**1. Which of the two levels takes no notice of the central atom?**

The figure follows a ball-and-spring model of a tetrahedral molecule XY₄: springs $k$ join X to each Y, weaker springs $k'$ join the Y atoms, and $m$ is the mass of Y. In panel (b), look for the line that stays level as $M_X$ doubles and doubles again. In that mode X stands still while the four Y atoms move in and out together, so its mass cannot enter.

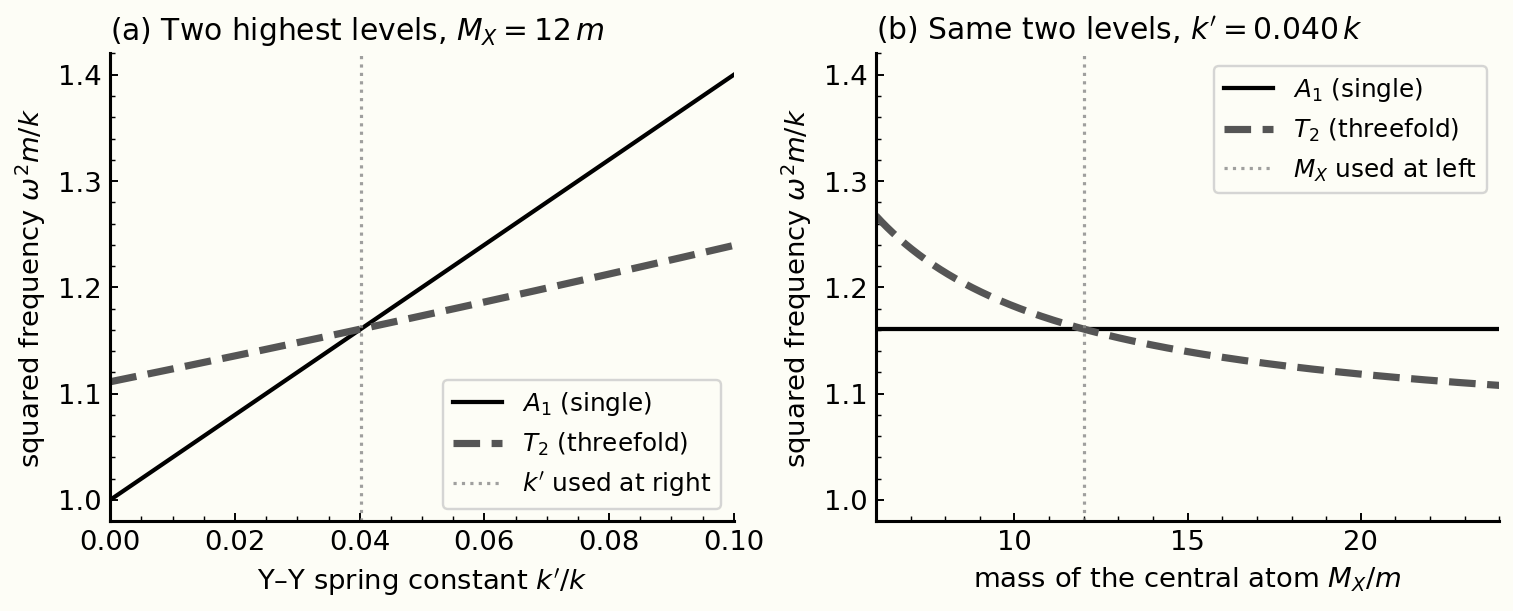

**2. How many modes share one frequency where the lines meet?**

Add the degeneracies in the legend: four. Tetrahedral symmetry by itself enforces at most three. A spectroscopist who finds a fourfold level thus has two candidate explanations: a coincidence between two types of mode, or an additional symmetry that binds all four.

**3. Which single change would separate these explanations?**

Exchange X for another isotope. The springs and the tetrahedral shape survive, so a coincidence must come apart as in panel (b), into one mode that stays and three that move. An additional symmetry that does not depend on $M_X$ would keep the four together. Exchanging one Y instead would spoil the test: it lowers the tetrahedral symmetry, so the triplet could split by itself.

**4. How sharp must the spectrum be?**

Suppose the isotope adds one unit of $m$ to X. Read the dashed curve in panel (b) at $M_X/m=10$ and $15$: it falls by about 0.04, or 0.008 per unit. The vertical axis shows *squared* frequency, so the relative shift in frequency is half as large:

$$\frac{\Delta\omega}{\omega}\approx\frac{0.008}{2\times1.16}\approx0.3\,\%.$$

For a vibration near 1000 cm⁻¹ that means resolving about 3 cm⁻¹. Raman scattering suits the job, since both types of mode are allowed there. A heavier X should put the moving line below the fixed one, a lighter X above it. Measuring both isotopes tests the crossing itself, as well as the splitting.